\section*{Oxidised MoS$_2$ under ions that also etch the exposed crystal}

An etch cycle on MoS$_2$ has two steps. Oxidation turns the top of the crystal into a modified layer, and ions then remove that layer. Here the ion energy is excessive in a definite sense: the ions also remove unmodified MoS$_2$ wherever it lies exposed. The aim is to find the thickness $E(t)$ removed per cycle when the ions act for a time $t$, and to learn what the late, straight part of that curve says about the modified layer. Cover the text below each question until you have written down an answer.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item All thicknesses are averages over the area and are counted as MoS$_2$. The modified layer has thickness $D$ in this count. If the oxide has thickness $d_{\mathrm{ox}}$ and Mo density $n_{\mathrm{ox}}$, the crystal has Mo density $n$, and no Mo leaves during oxidation, then conservation of Mo gives $D=d_{\mathrm{ox}}n_{\mathrm{ox}}/n$.
\item Each removal step starts at $t=0$ with the whole area covered by a modified layer worth $D$.
\item The surface consists of many small patches. A patch loses its modified layer as a whole. While it is covered, its probability of clearing in a short time $dt$ is $dt/\tau$, whatever its past.
\item A covered patch protects the crystal beneath it. A cleared patch loses MoS$_2$ at the constant rate $R\ge 0$ and is not oxidised again during the removal step.
\end{enumerate}

The excessive ion energy enters through $R>0$. Setting $R=0$ gives the self-limited step.

\subsection*{2. How much area is still covered?}

\textbf{Predict.} Does the covered fraction $\theta(t)$ fall along a straight line that reaches zero at $t=\tau$, or in some other way?

With many patches, the fraction that clears equals the probability of clearing. Of the covered fraction $\theta$, the part $\theta\,dt/\tau$ clears during $dt$, so
\begin{equation}
\frac{d\theta}{dt}=-\frac{\theta}{\tau},\qquad \theta(0)=1 .
\label{eq:ode}
\end{equation}
Dividing by $\theta$ and integrating from $0$ to $t$ gives $\ln\theta=-t/\tau$, hence
\begin{equation}
\theta(t)=e^{-t/\tau}.
\label{eq:theta}
\end{equation}
The fall is exponential, because the number of patches that can still clear shrinks along with $\theta$. At $t=\tau$ the fraction $1/e$ is still covered.

\subsection*{3. Two contributions to the removed thickness}

\textbf{Predict.} Exposed crystal etches at the rate $R$. Is its contribution after a time $t$ equal to $Rt$, or smaller?

Start with the modified layer. The fraction $1-\theta$ has cleared, and each cleared patch has lost $D$, so the modified layer contributes
\begin{equation}
E_{\mathrm{mod}}(t)=D\left(1-e^{-t/\tau}\right).
\label{eq:mod}
\end{equation}
The exposed crystal contributes at a rate equal to $R$ times the exposed fraction at that moment. Integrating over the elapsed time,
\begin{equation}
E_{\mathrm{bg}}(t)=R\int_0^t\left(1-e^{-s/\tau}\right)ds
=R\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\label{eq:bg}
\end{equation}
For $R>0$ and $t>0$ this is smaller than $Rt$, since the area was covered at first and opened gradually. The sum is the removed thickness per cycle:
\begin{equation}
E(t)=D\left(1-e^{-t/\tau}\right)+R\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\label{eq:epc}
\end{equation}

\subsection*{4. The shape of the curve}

\textbf{Predict.} What are the slopes of $E(t)$ at the start and at late times?

Differentiating \eqref{eq:epc} gives
\begin{equation}
\frac{dE}{dt}=\frac{D}{\tau}\,e^{-t/\tau}+R\left(1-e^{-t/\tau}\right).
\label{eq:rate}
\end{equation}
The slope starts at $D/\tau$ and tends to $R$. It is a weighted mean of these two rates, with the covered and exposed fractions as weights.

Call the removal quasi-self-limited when $D/\tau>R>0$. The slope then falls steadily from the larger rate to the smaller one. The curve bends over as a self-limited curve does, but it keeps rising where the self-limited curve would level off at $D$.

\subsection*{5. Where does the late line start?}

\textbf{Predict.} Extend the late straight part back to $t=0$. Does it meet the vertical axis at $D$, above $D$ or below $D$?

Collect the terms of \eqref{eq:epc} that contain $1-e^{-t/\tau}$:
\begin{equation}
E(t)=Rt+(D-R\tau)\left(1-e^{-t/\tau}\right).
\label{eq:grouped}
\end{equation}
As $t$ grows, the exponential tends to zero and $E(t)$ approaches the line
\begin{equation}
L(t)=b+Rt,\qquad b=D-R\tau .
\label{eq:line}
\end{equation}
For $R>0$ the intercept lies below $D$ by $R\tau$. Reading $D$ from the intercept would credit the exposed crystal with etching over the whole area from $t=0$ on.

The line does contain $D$, at a different place. Setting $t=\tau$ gives
\begin{equation}
L(\tau)=D-R\tau+R\tau=D .
\label{eq:readD}
\end{equation}
So the late line has to be read at $t=\tau$ to obtain $D$.

\subsection*{6. The same result, patch by patch}

\textbf{Predict.} Suppose that clearing does not follow an exponential law. Which property of the clearing times then sets the shift of the intercept?

Let a patch clear at a time $s$ with probability density $p(s)$, and let the mean clearing time $\bar s$ be finite. This replaces the clearing law in premise 3; the other premises stay. By the time $t$, a patch that cleared at $s<t$ has lost $D+R(t-s)$, and a patch that is still covered has lost nothing. Averaging over the patches,
\begin{equation}
E(t)=\int_0^t\left[D+R(t-s)\right]p(s)\,ds .
\label{eq:general}
\end{equation}
For $p(s)=e^{-s/\tau}/\tau$ this integral reproduces \eqref{eq:epc}. For general $p$, subtract $Rt$ and use $\int_0^t p\,ds=1-\int_t^\infty p\,ds$ in the term with $Rt$:
\begin{equation}
E(t)-Rt=D\int_0^t p\,ds-R\int_0^t s\,p\,ds-Rt\int_t^\infty p\,ds .
\label{eq:split}
\end{equation}
As $t\to\infty$ the first integral tends to 1 and the second to $\bar s$. In the last term $t\le s$ throughout the range of integration, so
\begin{equation}
0\le t\int_t^\infty p\,ds\le\int_t^\infty s\,p\,ds\;\to\;0 ,
\label{eq:tail}
\end{equation}
because the mean is finite. The intercept is therefore
\begin{equation}
b=D-R\bar s .
\label{eq:mean}
\end{equation}
The mean clearing time sets the shift: on average, a patch begins its background etch late by $\bar s$. The exponential law has $\bar s=\tau$, which returns \eqref{eq:line}.

\textbf{Try it.} Let a patch need two successive, independent events to clear, each with an exponential waiting time of mean $a$. Find $p(s)$ and the intercept.

If the first event occurs at $u$, the second must follow after $s-u$. Hence
\begin{equation}
p(s)=\int_0^s\frac{e^{-u/a}}{a}\,\frac{e^{-(s-u)/a}}{a}\,du=\frac{s}{a^2}\,e^{-s/a}.
\label{eq:two}
\end{equation}
The two mean waiting times add to $\bar s=2a$, so the intercept is $D-2Ra$.

\subsection*{7. How late is late enough?}

Return to the exponential law. A tangent drawn at a finite time $t$ has the slope \eqref{eq:rate}, which for $b\ne0$ differs from $R$.

\textbf{Predict.} In the quasi-self-limited case, does the tangent at a finite time meet the axis above or below $b$?

The tangent at $t$ meets the vertical axis at $E(t)-t\,dE/dt$. From \eqref{eq:grouped}, $dE/dt=R+(b/\tau)e^{-t/\tau}$. The terms in $Rt$ cancel and leave
\begin{equation}
b_{\mathrm{tan}}(t)=b\left[1-\left(1+\frac{t}{\tau}\right)e^{-t/\tau}\right].
\label{eq:tangent}
\end{equation}
With $x=t/\tau$, the bracket is zero at $x=0$, has the derivative $xe^{-x}>0$ for $x>0$, and tends to 1. For $b>0$ the tangent therefore meets the axis below $b$ and approaches $b$ from below. A line drawn too early moves the reading still further from $D$.

\subsection*{8. Recovering $D$ from the curve}

\textbf{Predict.} The late line gives $R$ and $b$. What else is needed to find $D$, and which part of the curve supplies it?

Equation \eqref{eq:line} gives $D=b+R\tau$, so $\tau$ is needed. It follows from the gap between the line and the curve. Subtracting \eqref{eq:grouped} from \eqref{eq:line},
\begin{equation}
L(t)-E(t)=b\,e^{-t/\tau}.
\label{eq:gap}
\end{equation}
For $b\ne0$, a plot of $\ln|L-E|$ against $t$ is a straight line of slope $-1/\tau$. For $b=0$ the gap vanishes and $E(t)=Rt$ at all times. That curve fixes the ratio $D/\tau=R$, but neither $D$ nor $\tau$ separately.

\subsection*{9. Numerical illustration: one oxidised layer of MoS$_2$}

The 2H cell of MoS$_2$ holds two S--Mo--S layers along its $c$ axis. The compiled value is $c=$ 12.294 \AA\ at 300 K (listed by arXiv:1605.07067). The model assumes that oxidation consumes one such layer, so
\begin{equation}
D=\frac{c}{2}=0.6147\ \mathrm{nm}.
\end{equation}
For the excessive ion energy, take an assumed clearing time constant $\tau=$ 20 s and an assumed background rate $R=$ 0.006 nm/s. The ions act for $t=$ 100 s. The results below belong to this model.

\textbf{Predict.} Estimate the intercept of the late line before reading on.

The shift is $R\tau=$ 0.1200 nm, which gives
\begin{equation}
b=D-R\tau=0.4947\ \mathrm{nm}.
\end{equation}
Taking this intercept for the thickness of the modified layer would make the result too small by 19.5 \% of $D$.

Equations \eqref{eq:mod} and \eqref{eq:bg} give the two contributions at the end of the step:
\begin{align}
E_{\mathrm{mod}}&=0.6106\ \mathrm{nm},\\
E_{\mathrm{bg}}&=0.4808\ \mathrm{nm}.
\end{align}
The removed thickness per cycle is their sum,
\begin{equation}
E=1.0914\ \mathrm{nm},
\end{equation}
or 1.78 layers on average over the area. With $R=0$ and the same $\tau$, the step would remove 0.993 layers.

As a check, the late line at this time stands at 1.0947 nm, and the gap from \eqref{eq:gap} is 0.0033 nm. Their difference returns $E$. The tangent at the end of the step meets the axis at 0.4747 nm, below $b$, as \eqref{eq:tangent} requires. Read at $t=\tau$, the late line gives $b+R\tau=$ 0.6147 nm, the thickness of the one oxidised layer.

The removed thickness $E(t)$ for $R=$ 0.006 nm/s is compared with its late line $L(t)$ and with the self-limited curve for $R=0$, all at $D=$ 0.6147 nm and $\tau=$ 20 s. $E(t)$ approaches the late line from below and keeps rising, while the self-limited curve levels off towards $D$. The late line starts below $D$ on the vertical axis and reaches $D$ at $t=\tau$.

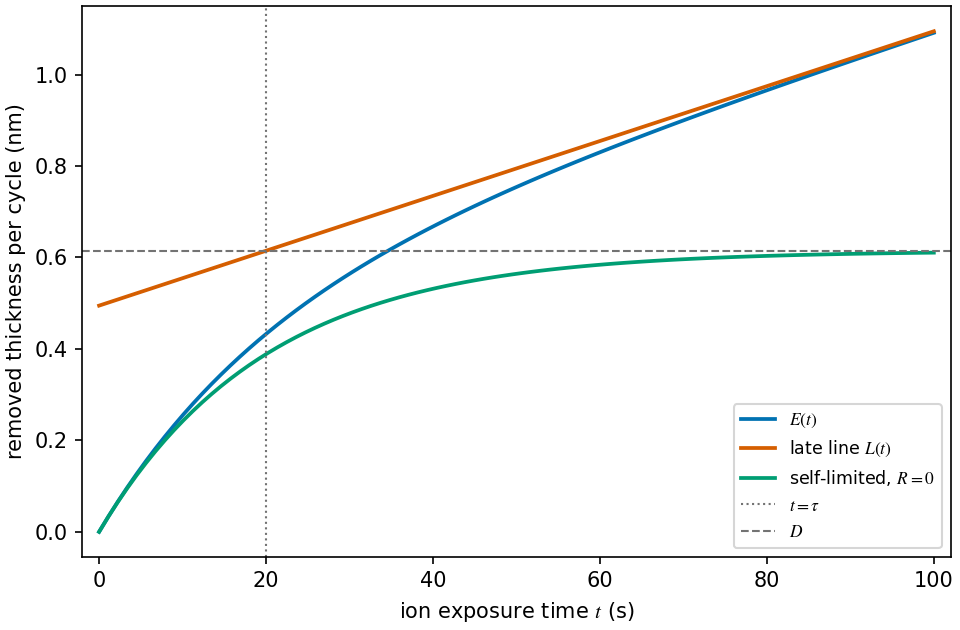

